# Magnetic force microscopy transfer function of a thin film

A magnetic film of thickness $t$ produces, at height $z$ above its top surface, a vertical stray field whose two-dimensional Fourier component at wavevector $\mathbf k$ is

$$H_z(\mathbf k,z)=\tfrac12\,e^{-kz}\left(1-e^{-kt}\right)\left[M_z(\mathbf k)-i\,\hat{\mathbf k}\cdot\mathbf M(\mathbf k)\right].$$

The force gradient on a rigid magnetic tip follows from this field by multiplication with $-\mu_0 k$ and a function $Q(\mathbf k)$ that describes the tip. Both statements are derived below and then applied to a bubble domain.

## Premises and conventions

1. The film fills $-t\le z\le 0$ and is laterally unbounded. The space outside contains no other source of magnetic field except the tip.
2. The magnetisation $\mathbf M(\mathbf r)$ depends on the lateral position $\mathbf r=(x,y)$ and not on depth.
3. Film and tip are magnetically rigid: neither changes the magnetisation of the other.
4. Fields are static and no free currents flow, so $\nabla\times\mathbf H=0$.
5. SI units are used, with $\mathbf B=\mu_0(\mathbf H+\mathbf M)$ and both $\mathbf H$ and $\mathbf M$ in A/m.

The Fourier convention is

$$f(\mathbf r)=\int\frac{d^2k}{(2\pi)^2}\,f(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r},\qquad f(\mathbf k)=\int d^2r\,f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}.$$

Here $k=|\mathbf k|$ and $\hat{\mathbf k}=\mathbf k/k$. The product $\hat{\mathbf k}\cdot\mathbf M$ involves the in-plane components of $\mathbf M$, because $\mathbf k$ lies in the plane. The opposite sign in the exponent would reverse the sign of the term with $i$.

## Step 1: replace the magnetisation by charges

Since $\nabla\times\mathbf H=0$, the field has a scalar potential, $\mathbf H=-\nabla\varphi$. Inserting this into $\nabla\cdot\mathbf B=0$ gives

$$\nabla^2\varphi=-\rho,\qquad \rho=-\nabla\cdot\mathbf M.$$

This is the Poisson equation of electrostatics with a magnetic charge density $\rho$. The film carries three kinds of charge:

- On the top surface, $M_z$ drops to zero on going upwards, which leaves a sheet charge $+M_z(\mathbf k)$.
- On the bottom surface, $M_z$ rises from zero, which leaves a sheet charge $-M_z(\mathbf k)$.
- Inside the film, the in-plane divergence becomes multiplication by $i\mathbf k$, which leaves a volume charge $-i\mathbf k\cdot\mathbf M(\mathbf k)$.

## Step 2: potential of one charge sheet

Consider a sheet at depth coordinate $z'$ with charge $\sigma(\mathbf k)$ per area. For $k>0$, the Fourier transform of the Poisson equation is

$$\frac{d^2\varphi}{dz^2}-k^2\varphi=-\sigma\,\delta(z-z').$$

Away from the sheet the solutions are $e^{\pm kz}$. Boundedness on both sides selects $\varphi=A\,e^{-k|z-z'|}$. Integrating the equation across the sheet requires the slope to jump by $-\sigma$. The slope of the trial solution jumps by $-2kA$, so $A=\sigma/(2k)$ and

$$\varphi(\mathbf k,z)=\frac{\sigma(\mathbf k)}{2k}\,e^{-k|z-z'|}.$$

A unit point charge has $\sigma(\mathbf k)=1$. Directly above it, at distance $z$, the inverse transform gives

$$\int_0^\infty\frac{k\,dk}{2\pi}\,\frac{e^{-kz}}{2k}=\frac{1}{4\pi z},$$

which is the Coulomb potential and confirms the prefactor.

## Step 3: add the charges of the film

For an observation point above the film, $z>0$, every charge lies below it and $|z-z'|=z-z'$. The two surface sheets contribute

$$\varphi_{\rm surf}=\frac{M_z(\mathbf k)}{2k}\left[e^{-kz}-e^{-k(z+t)}\right]=\frac{M_z(\mathbf k)}{2k}\,e^{-kz}\left(1-e^{-kt}\right).$$

The volume charge is a stack of sheets, each of charge $-i\mathbf k\cdot\mathbf M\,dz'$. The depth integral is

$$\int_{-t}^{0}e^{-k(z-z')}\,dz'=\frac{e^{-kz}\left(1-e^{-kt}\right)}{k},$$

so that

$$\varphi_{\rm vol}=\frac{-i\,\mathbf k\cdot\mathbf M(\mathbf k)}{2k}\,\frac{e^{-kz}(1-e^{-kt})}{k}=\frac{-i\,\hat{\mathbf k}\cdot\mathbf M(\mathbf k)}{2k}\,e^{-kz}\left(1-e^{-kt}\right).$$

Both parts share one dependence on height and thickness. Since $H_z=-\partial\varphi/\partial z$ and the potential falls as $e^{-kz}$, the field is $H_z=k\varphi$. The sum of the two parts is therefore the field formula stated at the start.

## Step 4: magnetisation patterns without a signal

**Uniform magnetisation.** The case $k=0$ is treated directly. A uniform in-plane magnetisation has no divergence and no surface charge, hence no field. A uniform perpendicular magnetisation leaves two infinite sheets of opposite charge. By Gauss's law their fields above the film are $+M_z/2$ and $-M_z/2$, which cancel.

**Divergence-free in-plane magnetisation.** If the in-plane part satisfies $\nabla\cdot\mathbf M=0$, then $\mathbf k\cdot\mathbf M(\mathbf k)=0$ and its term vanishes. A circular domain wall whose in-plane magnetisation runs along the circumference, with a magnitude that depends on radius alone, is of this kind. Its in-plane part is silent, while a radial in-plane part has in general a divergence and contributes.

**Cancelling pairs.** For $k>0$ the prefactor is positive, so the field component vanishes whenever $M_z(\mathbf k)=i\,\hat{\mathbf k}\cdot\mathbf M(\mathbf k)$. An example is the rotating pattern

$$M_x=M_0\cos kx,\qquad M_z=-M_0\sin kx,$$

which has no stray field above the film although its volume and surface charges are both nonzero. A map of $H_z$ thus fixes the bracket in the field formula, but not $M_z$ and $\hat{\mathbf k}\cdot\mathbf M$ separately.

## Step 5: force on the tip

Let the lowest point of the tip be at $(\mathbf r,z)$. A point of the tip is labelled by its lateral offset $\mathbf s$ and its height $\zeta\ge0$ above the lowest point. The energy of the rigid tip magnetisation $\mathbf M_{\rm t}$ in the film's field is $E=-\mu_0\int\mathbf M_{\rm t}\cdot\mathbf H\,dV$. The vertical force, positive upwards, is

$$F_z=-\frac{\partial E}{\partial z}=\mu_0\int\sum_j M_{{\rm t},j}\,\partial_zH_j\,dV=\mu_0\int\sum_j M_{{\rm t},j}\,\partial_jH_z\,dV.$$

The last form uses $\nabla\times\mathbf H=0$. Integration by parts moves the derivative onto the tip magnetisation. The boundary term vanishes because the tip is finite, and the result is

$$F_z=\mu_0\int\rho_{\rm t}\,H_z\,dV,\qquad \rho_{\rm t}=-\nabla\cdot\mathbf M_{\rm t},$$

where $\rho_{\rm t}$ includes the surface charges of the tip.

At the tip point $(\mathbf s,\zeta)$, a Fourier component of the film's field has the value $H_z(\mathbf k,z)\,e^{-k\zeta}\,e^{i\mathbf k\cdot(\mathbf r+\mathbf s)}$. Collecting the factors that belong to the tip gives

$$F_z(\mathbf k,z)=\mu_0\,Q(\mathbf k)\,H_z(\mathbf k,z),\qquad Q(\mathbf k)=\int d^2s\,d\zeta\;\rho_{\rm t}(\mathbf s,\zeta)\,e^{i\mathbf k\cdot\mathbf s}\,e^{-k\zeta}.$$

The function $Q$ is the tip transfer function. It is a magnetic charge, in A m, in which each part of the tip is weighted by $e^{-k\zeta}$.

## Step 6: force gradient and frequency shift

The height $z$ enters through $e^{-kz}$, so differentiation multiplies by $-k$. With $F'=\partial F_z/\partial z$,

$$\boxed{F'(\mathbf k,z)=-\frac{\mu_0}{2}\,k\,Q(\mathbf k)\,e^{-kz}\left(1-e^{-kt}\right)\left[M_z(\mathbf k)-i\,\hat{\mathbf k}\cdot\mathbf M(\mathbf k)\right]}$$

The factor set by film thickness and height is $W(k)=\tfrac12k\,e^{-kz}(1-e^{-kt})$. For $k\to0$ it approaches $k^2t/2$, and for large $k$ it decays exponentially. Setting the derivative of $\ln W$ to zero gives the position of its maximum:

$$\frac1k-z+\frac{t}{e^{kt}-1}=0.$$

The left side decreases steadily from $+\infty$ to $-z$, so there is one maximum. The film and the lift height together act as a band-pass filter.

To convert $F'$ into a frequency, take an undamped cantilever of spring constant $c$, effective mass $m$ and free frequency $f_0$ that vibrates vertically. For a small displacement $\delta$ about equilibrium, $m\ddot\delta=-(c-F')\delta$. Hence $f=f_0\sqrt{1-F'/c}$, and to first order in $F'/c$

$$\Delta f=-\frac{f_0}{2c}\,F'.$$

## Numerical illustration: a micron bubble in a garnet film

The model system is a film of the kind of a Bi-substituted iron garnet with perpendicular magnetisation. One circular bubble of radius $R$ is magnetised upwards with $+M_s$ in surroundings magnetised downwards with $-M_s$. The wall is taken as infinitely thin. The tip is a thin vertical needle of length $L$, magnetised downwards, with a point charge $+q$ at its lower end and $-q$ at its upper end. All values in the table are assumed parameters of this model.

| Quantity | Value |
|---|---|
| Film thickness $t$ | 2000 nm |
| Bubble radius $R$ | 1000 nm |
| Magnetisation $M_s$ | 15000 A/m |
| Height of the lower tip end $z$ | 200 nm |
| Tip pole $q$ | 10⁻⁸ A m |
| Needle length $L$ | 10000 nm |
| Spring constant $c$ | 3 N/m |
| Free frequency $f_0$ | 75000 Hz |

**Source.** The pattern is a uniform background $-M_s$, which is silent by Step 4, plus a disc of magnetisation $2M_s$. The angular integral over the disc yields $2\pi J_0(kr)$, and the radial integral then gives

$$M_z(\mathbf k)=2M_s\cdot2\pi\int_0^R r\,J_0(kr)\,dr=\frac{4\pi M_sR\,J_1(kR)}{k}.$$

**Field on the axis.** At $\mathbf r=0$ the inverse transform has the measure $k\,dk/(2\pi)$, so

$$H_z(0,z)=M_sR\int_0^\infty e^{-kz}\left(1-e^{-kt}\right)J_1(kR)\,dk.$$

The standard integral $\int_0^\infty e^{-ks}J_1(kR)\,dk=\frac1R\left(1-\frac{s}{\sqrt{s^2+R^2}}\right)$, used with $s=z$ and $s=z+t$, leads to

$$H_z(0,z)=M_s\left[\frac{z+t}{\sqrt{(z+t)^2+R^2}}-\frac{z}{\sqrt{z^2+R^2}}\right].$$

For the table values this is 1.07 × 10⁴ A/m.

**Field gradient.** Differentiation with respect to $z$ gives

$$G(z)=\frac{\partial H_z}{\partial z}=M_sR^2\left[\frac{1}{\left((z+t)^2+R^2\right)^{3/2}}-\frac{1}{\left(z^2+R^2\right)^{3/2}}\right].$$

**Force gradient.** The needle has $Q(k)=q\,(1-e^{-kL})$. Its two poles sample the field gradient at heights $z$ and $z+L$:

$$F'=\mu_0q\left[G(z)-G(z+L)\right].$$

The result is $F'=$ −1.64 × 10⁻⁴ N/m. The magnitude of the upper pole's contribution, divided by that of the lower pole, is 4.4 × 10⁻⁴.

**Frequency shift.** With the cantilever of the table, $\Delta f=$ 2.05 Hz above the bubble centre. The sign is positive because the upward force on the tip weakens as the tip rises. Reversing the tip magnetisation changes $q$ to $-q$ and reverses the sign of the shift.

**Filter maximum.** For the same thickness and height, $W(k)$ peaks at a lateral wavelength $2\pi/k$ of 1260 nm. This wavelength is shorter than the bubble diameter $2R$.

The filter factor $W$ is plotted against the lateral wavelength $2\pi/k$ for tip heights $z$ of 100 nm, 200 nm and 400 nm, with the film thickness held at 2000 nm. It falls off towards both short and long wavelengths. Raising the tip lowers the maximum and moves it to longer wavelengths.

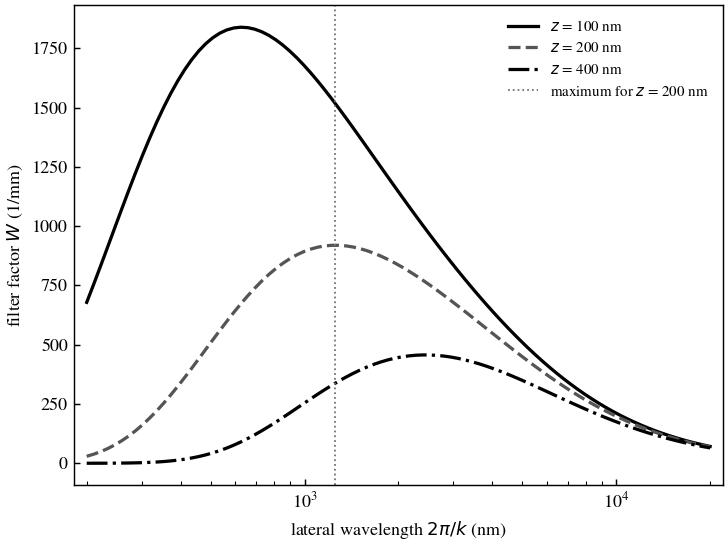

